# Self-consistent harmonic free energy of an unstable lattice mode

Comparing the free energies of two oxide phases requires a vibrational free energy for each. If the energy surface of a phase curves downward along some displacement, the harmonic Hamiltonian built from that curvature is unbounded below and has no partition function. The derivation below replaces the bare curvature by a variational one, which gives a finite free energy and an upper bound.

## 1. Premises and conventions

- The displacements from a reference structure form a real column vector $u$ with $n$ components. Rigid translations have been removed.
- The Hamiltonian is $H=K+V(u)$, with kinetic energy $K$, diagonal positive mass matrix $M$ and a potential $V$ that does not depend on temperature.
- $V$ is a smooth confining function, and it and its derivatives grow no faster than a polynomial. The partition function and all averages below are then finite.
- The temperature $T$ is fixed unless stated otherwise, and $\beta=1/k_BT$.
- The trial Hamiltonian is $H_\Phi=K+V_{\rm har}$ with
$$V_{\rm har}(u)=\tfrac12 u^{T}\Phi u ,$$
where $\Phi$ is any real, symmetric, positive definite matrix. Its centre is held at $u=0$.
- $\langle\cdot\rangle_\Phi$ is the thermal average in the trial system, and $F_{\rm har}(\Phi)$ is the free energy of that system.

The reference energy $V(0)$ belongs to $V$, not to $V_{\rm har}$.

## 2. The upper bound

The density operators of the true and the trial system are
$$\rho=e^{\beta(F-H)},\qquad \rho_\Phi=e^{\beta(F_{\rm har}-H_\Phi)} .$$
Klein's inequality for two normalised density operators reads
$$\mathrm{Tr}\,\rho_\Phi(\ln\rho_\Phi-\ln\rho)\ge 0 .$$
Inserting the logarithms gives $\beta\left(F_{\rm har}-F+\langle H-H_\Phi\rangle_\Phi\right)\ge0$. The kinetic energies cancel in $H-H_\Phi$, so
$$F\le \mathcal F(\Phi)\equiv F_{\rm har}(\Phi)+\langle V-V_{\rm har}\rangle_\Phi .$$
This holds for every admissible $\Phi$. The lowest value of $\mathcal F$ is therefore the tightest bound that the trial family provides.

## 3. The trial system in closed form

Define the mass-scaled matrix $D=M^{-1/2}\Phi M^{-1/2}$, with eigenvalues $\lambda_\mu=\omega_\mu^2>0$. The trial system separates into independent oscillators, and
$$F_{\rm har}=k_BT\sum_\mu\ln\!\left[2\sinh\frac{\hbar\omega_\mu}{2k_BT}\right].$$
The mean energy of one oscillator is $\partial(\beta F_{\rm har})/\partial\beta=\tfrac12\hbar\omega\coth(\hbar\omega/2k_BT)$. By the virial theorem half of it is potential energy, $\tfrac12\omega^2\langle q^2\rangle$, where $q$ is the mass-scaled normal coordinate. Hence
$$\langle q^2\rangle=f(\omega^2),\qquad f(\lambda)=\frac{\hbar}{2\sqrt\lambda}\coth\frac{\hbar\sqrt\lambda}{2k_BT}.$$
By Bloch's theorem the thermal position distribution of a harmonic oscillator is Gaussian. The distribution $P(u)$ is thus a Gaussian centred at zero, with covariance
$$C=\langle uu^T\rangle_\Phi=M^{-1/2}f(D)M^{-1/2}.$$

## 4. Differentials of the three terms

**Harmonic free energy.** Write $F_{\rm har}=\mathrm{Tr}\,h(D)$ with $h(\lambda)=k_BT\ln[2\sinh(\hbar\sqrt\lambda/2k_BT)]$. Differentiation gives $h'(\lambda)=\tfrac12f(\lambda)$. Since $d\,\mathrm{Tr}\,h(D)=\mathrm{Tr}[h'(D)\,dD]$,
$$dF_{\rm har}=\tfrac12\mathrm{Tr}[f(D)\,dD]=\tfrac12\mathrm{Tr}[C\,d\Phi].$$

**Mean trial potential.** From $\langle V_{\rm har}\rangle_\Phi=\tfrac12\mathrm{Tr}[\Phi C]$,
$$d\langle V_{\rm har}\rangle_\Phi=\tfrac12\mathrm{Tr}[C\,d\Phi]+\tfrac12\mathrm{Tr}[\Phi\,dC].$$

**Mean true potential.** The Gaussian has the Fourier representation
$$P(u)=\int\frac{d^nk}{(2\pi)^n}\,e^{ik\cdot u}\,e^{-k^TCk/2}.$$
A change $dC$ multiplies the integrand by $-\tfrac12\sum_{ij}k_ik_j\,dC_{ij}$. Because $\partial_i\partial_j$ acting on $e^{ik\cdot u}$ produces $-k_ik_j$,
$$dP=\tfrac12\sum_{ij}dC_{ij}\,\partial_i\partial_jP .$$
Multiply by $V$, integrate over $u$, and integrate by parts twice. The boundary terms vanish because $P$ decays as a Gaussian while $V$ grows at most polynomially. The result is
$$d\langle V\rangle_\Phi=\tfrac12\mathrm{Tr}\left[\langle\nabla\nabla V\rangle_\Phi\,dC\right],\qquad(\nabla\nabla V)_{ij}=\frac{\partial^2V}{\partial u_i\partial u_j}.$$

## 5. The self-consistency condition

In the sum the two terms with $d\Phi$ cancel:
$$d\mathcal F=\tfrac12\mathrm{Tr}\left[\left(\langle\nabla\nabla V\rangle_\Phi-\Phi\right)dC\right].$$

To conclude that the bracket vanishes at a stationary point, $dC$ must be able to take any symmetric value. In the eigenbasis of $D$, the Daleckii–Krein formula gives
$$[df(D)]_{\mu\nu}=\frac{f(\lambda_\mu)-f(\lambda_\nu)}{\lambda_\mu-\lambda_\nu}\,dD_{\mu\nu},$$
with $f'(\lambda_\mu)$ replacing the quotient when the eigenvalues coincide. Both factors $1/\sqrt\lambda$ and $\coth(\hbar\sqrt\lambda/2k_BT)$ are positive and have negative derivatives, so $f'<0$ and every quotient is negative. Each element of $df(D)$ can then be set at will through $dD$, and every symmetric $dC$ is reached. Therefore $\mathcal F$ is stationary if and only if
$$\boxed{\;\Phi=\langle\nabla\nabla V\rangle_\Phi\;}$$

A minimum of $\mathcal F$ at a positive definite $\Phi$ must obey this equation. The force constants are the curvatures of the true potential averaged over the distribution that those same force constants generate.

If $V(-u)=V(u)$, the result is also stationary against a shift of the trial centre. The derivative of $\mathcal F$ with respect to that shift is $\langle\nabla V\rangle_\Phi$, the average of an odd function over an even distribution, which is zero.

**Entropy.** Let $\Phi(T)$ be a differentiable solution and $\mathcal F^*(T)$ the value of $\mathcal F$ on it. The change of $\Phi$ with $T$ does not contribute to $d\mathcal F^*/dT$, because $\mathcal F$ is stationary. At fixed $\Phi$, the temperature still changes $C$, and this contributes $\tfrac12\mathrm{Tr}[(\langle\nabla\nabla V\rangle_\Phi-\Phi)\,\partial C/\partial T]=0$. What remains is
$$-\frac{d\mathcal F^*}{dT}=-\left.\frac{\partial F_{\rm har}}{\partial T}\right|_\Phi .$$
The entropy belonging to $\mathcal F^*$ is the harmonic entropy formula evaluated at the self-consistent frequencies.

## 6. One double-well mode

Let a single coordinate $x$ with mass $m$ move in
$$V(x)=-\tfrac12ax^2+\tfrac14bx^4,\qquad a>0,\quad b>0 .$$
The curvature is $V''(x)=-a+3bx^2$, which is negative at $x=0$. With $\Phi=m\Omega^2$ and $s=\langle x^2\rangle_\Phi$, the boxed condition becomes
$$m\Omega^2=-a+3bs,\qquad s=\frac{\hbar}{2m\Omega}\coth\frac{\hbar\Omega}{2k_BT}.$$

**Existence and uniqueness.** Consider $g(\Omega)=-a+3bs(\Omega)-m\Omega^2$. The variance $s$ falls strictly with $\Omega$, and it diverges as $\Omega\to0$. So $g$ falls strictly from $+\infty$ to $-\infty$ and has one positive root. The differential of Section 5 reads
$$\frac{d\mathcal F}{d\Omega}=\tfrac12\,\frac{ds}{d\Omega}\,g(\Omega),\qquad \frac{ds}{d\Omega}<0 .$$
Hence $\mathcal F$ decreases below the root and increases above it. The root is the global minimum among harmonic trials centred at zero.

**The free energy.** For a centred Gaussian $\langle x^4\rangle=3s^2$, which gives
$$\langle V-V_{\rm har}\rangle_\Phi=-\tfrac12as+\tfrac34bs^2-\tfrac12m\Omega^2s .$$
Substituting $m\Omega^2=-a+3bs$ cancels the terms in $a$ and leaves $-\tfrac34bs^2$. The bound is
$$\boxed{\;F\le\mathcal F^*=k_BT\ln\!\left[2\sinh\frac{\hbar\Omega}{2k_BT}\right]-\tfrac34bs^2\;}$$
The harmonic expression alone, evaluated at the self-consistent $\Omega$, lies above $\mathcal F^*$ by $\tfrac34bs^2$.

**Classical limit.** For $\hbar\Omega/2k_BT\to0$, $\coth z\to1/z$ gives $m\Omega^2s\to k_BT$. Multiplying the self-consistency equation by $m\Omega^2$ yields a quadratic equation, whose positive root is
$$m\Omega^2=\tfrac12\left(-a+\sqrt{a^2+12\,b\,k_BT}\right).$$
In this limit the effective stiffness is positive at every $T>0$ and rises with temperature.

## 7. Illustration: an X-point mode of cubic ZrO₂

**Model.** The cubic phase is taken as a face-centred cubic lattice with cube edge $L$ and one ZrO₂ unit per primitive cell. The mode has wavevector $q=(2\pi/L)(0,0,1)$, an X point. In the assumed displacement pattern, columns of oxygen atoms parallel to $q$ move by $+x$ and $-x$ alternately along $q$, and zirconium is at rest.

A periodic cell of two primitive cells holds this pattern and contains four oxygen atoms. The kinetic energy is $\tfrac12m\dot x^2$ with $m=4m_{\rm O}$ and $m_{\rm O}=$ 15.999 amu. The model keeps this one coordinate and omits its coupling to all others.

Translation by $R=(L/2)(0,1,1)$ multiplies the mode amplitude by $e^{iq\cdot R}=e^{i\pi}=-1$. Since translation leaves the energy unchanged, $V(x)=V(-x)$. The double well of Section 6 is an assumed even potential of this kind, with its zero at the undistorted structure.

**Parameters.** Setting $V'(x)=-ax+bx^3$ to zero places the minima at $\pm x_0$ with $x_0^2=a/b$, and their depth is $E_w=a^2/4b$. Solving for the coefficients,
$$a=\frac{4E_w}{x_0^2},\qquad b=\frac{4E_w}{x_0^4}.$$
The assumed values are $E_w=$ 100 meV per two-unit cell and $x_0=$ 0.25 Å. They give $a=$ 6.40 eV/Å² and $b=$ 102 eV/Å⁴. The temperature is 1000 K, so $k_BT=$ 86.2 meV.

**Solving for the frequency.** Use the energy scale $\varepsilon=\hbar\sqrt{a/m}=$ 20.4 meV and define
$$y=\frac{\hbar\Omega}{\varepsilon},\qquad \theta=\frac{k_BT}{\varepsilon},\qquad \gamma=\frac{b\,\varepsilon}{a^2}.$$
Dividing the self-consistency equation by $a$ gives
$$y^2=-1+\frac{3\gamma}{2y}\coth\frac{y}{2\theta}.$$
With $\theta=$ 4.21 and $\gamma=$ 0.0511, the root is $y=$ 0.669. The physical results for the two-unit cell are:

| Quantity | Value |
|---|---|
| Self-consistent quantum $\hbar\Omega$ | 13.7 meV |
| Same quantum from the classical formula | 13.7 meV |
| Root-mean-square displacement $\sqrt s$ | 0.174 Å |
| Harmonic part $F_{\rm har}$ | −159 meV |
| Correction $-\tfrac34bs^2$ | −69.8 meV |
| Bound $\mathcal F^*$ | −228 meV |

**Checking the bound.** The same one-coordinate Hamiltonian can be diagonalised in 150 oscillator functions. By the Rayleigh–Ritz principle each eigenvalue lies at or above the corresponding true level. The finite Boltzmann sum therefore does not exceed the true partition function, and its free energy $F_{\rm basis}$ satisfies $F\le F_{\rm basis}$. The calculation gives $F_{\rm basis}=$ −264 meV, and a basis of 110 functions reproduces it to within one part in $10^6$. Thus
$$F\le F_{\rm basis}<\mathcal F^* ,$$
and the self-consistent harmonic value lies at least 35.3 meV above the free energy of the model.

The minimisation over the trial frequency in Section 6 is plotted for this mode as $\mathcal F$ against $\hbar\Omega$, with $T=$ 1000 K, $E_w=$ 100 meV and $x_0=$ 0.25 Å held fixed. The curve has its minimum at the self-consistent quantum, 13.7 meV, and rises on both sides. Even at the minimum it stays above the horizontal line $F_{\rm basis}$.

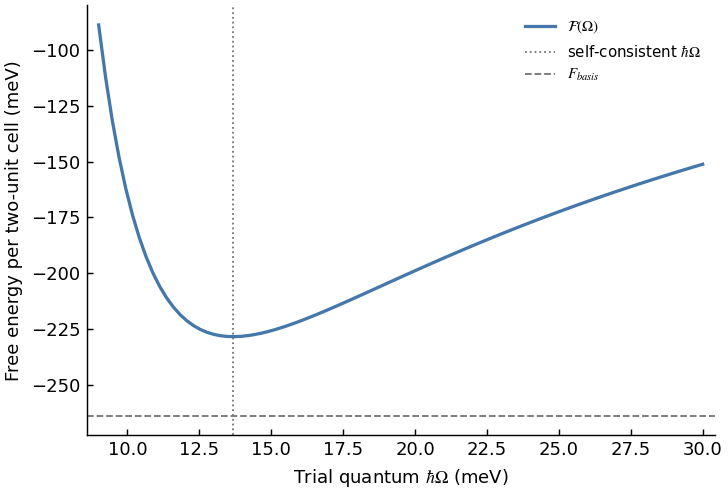

The inequality applies to each phase separately. If $F_A\le\mathcal F_A^*$ and $F_B\le\mathcal F_B^*$, the difference $\mathcal F_A^*-\mathcal F_B^*$ can lie on either side of $F_A-F_B$, because the two excesses enter with opposite signs. A phase comparison built on these values is therefore an estimate of the free-energy difference and not a bound on it.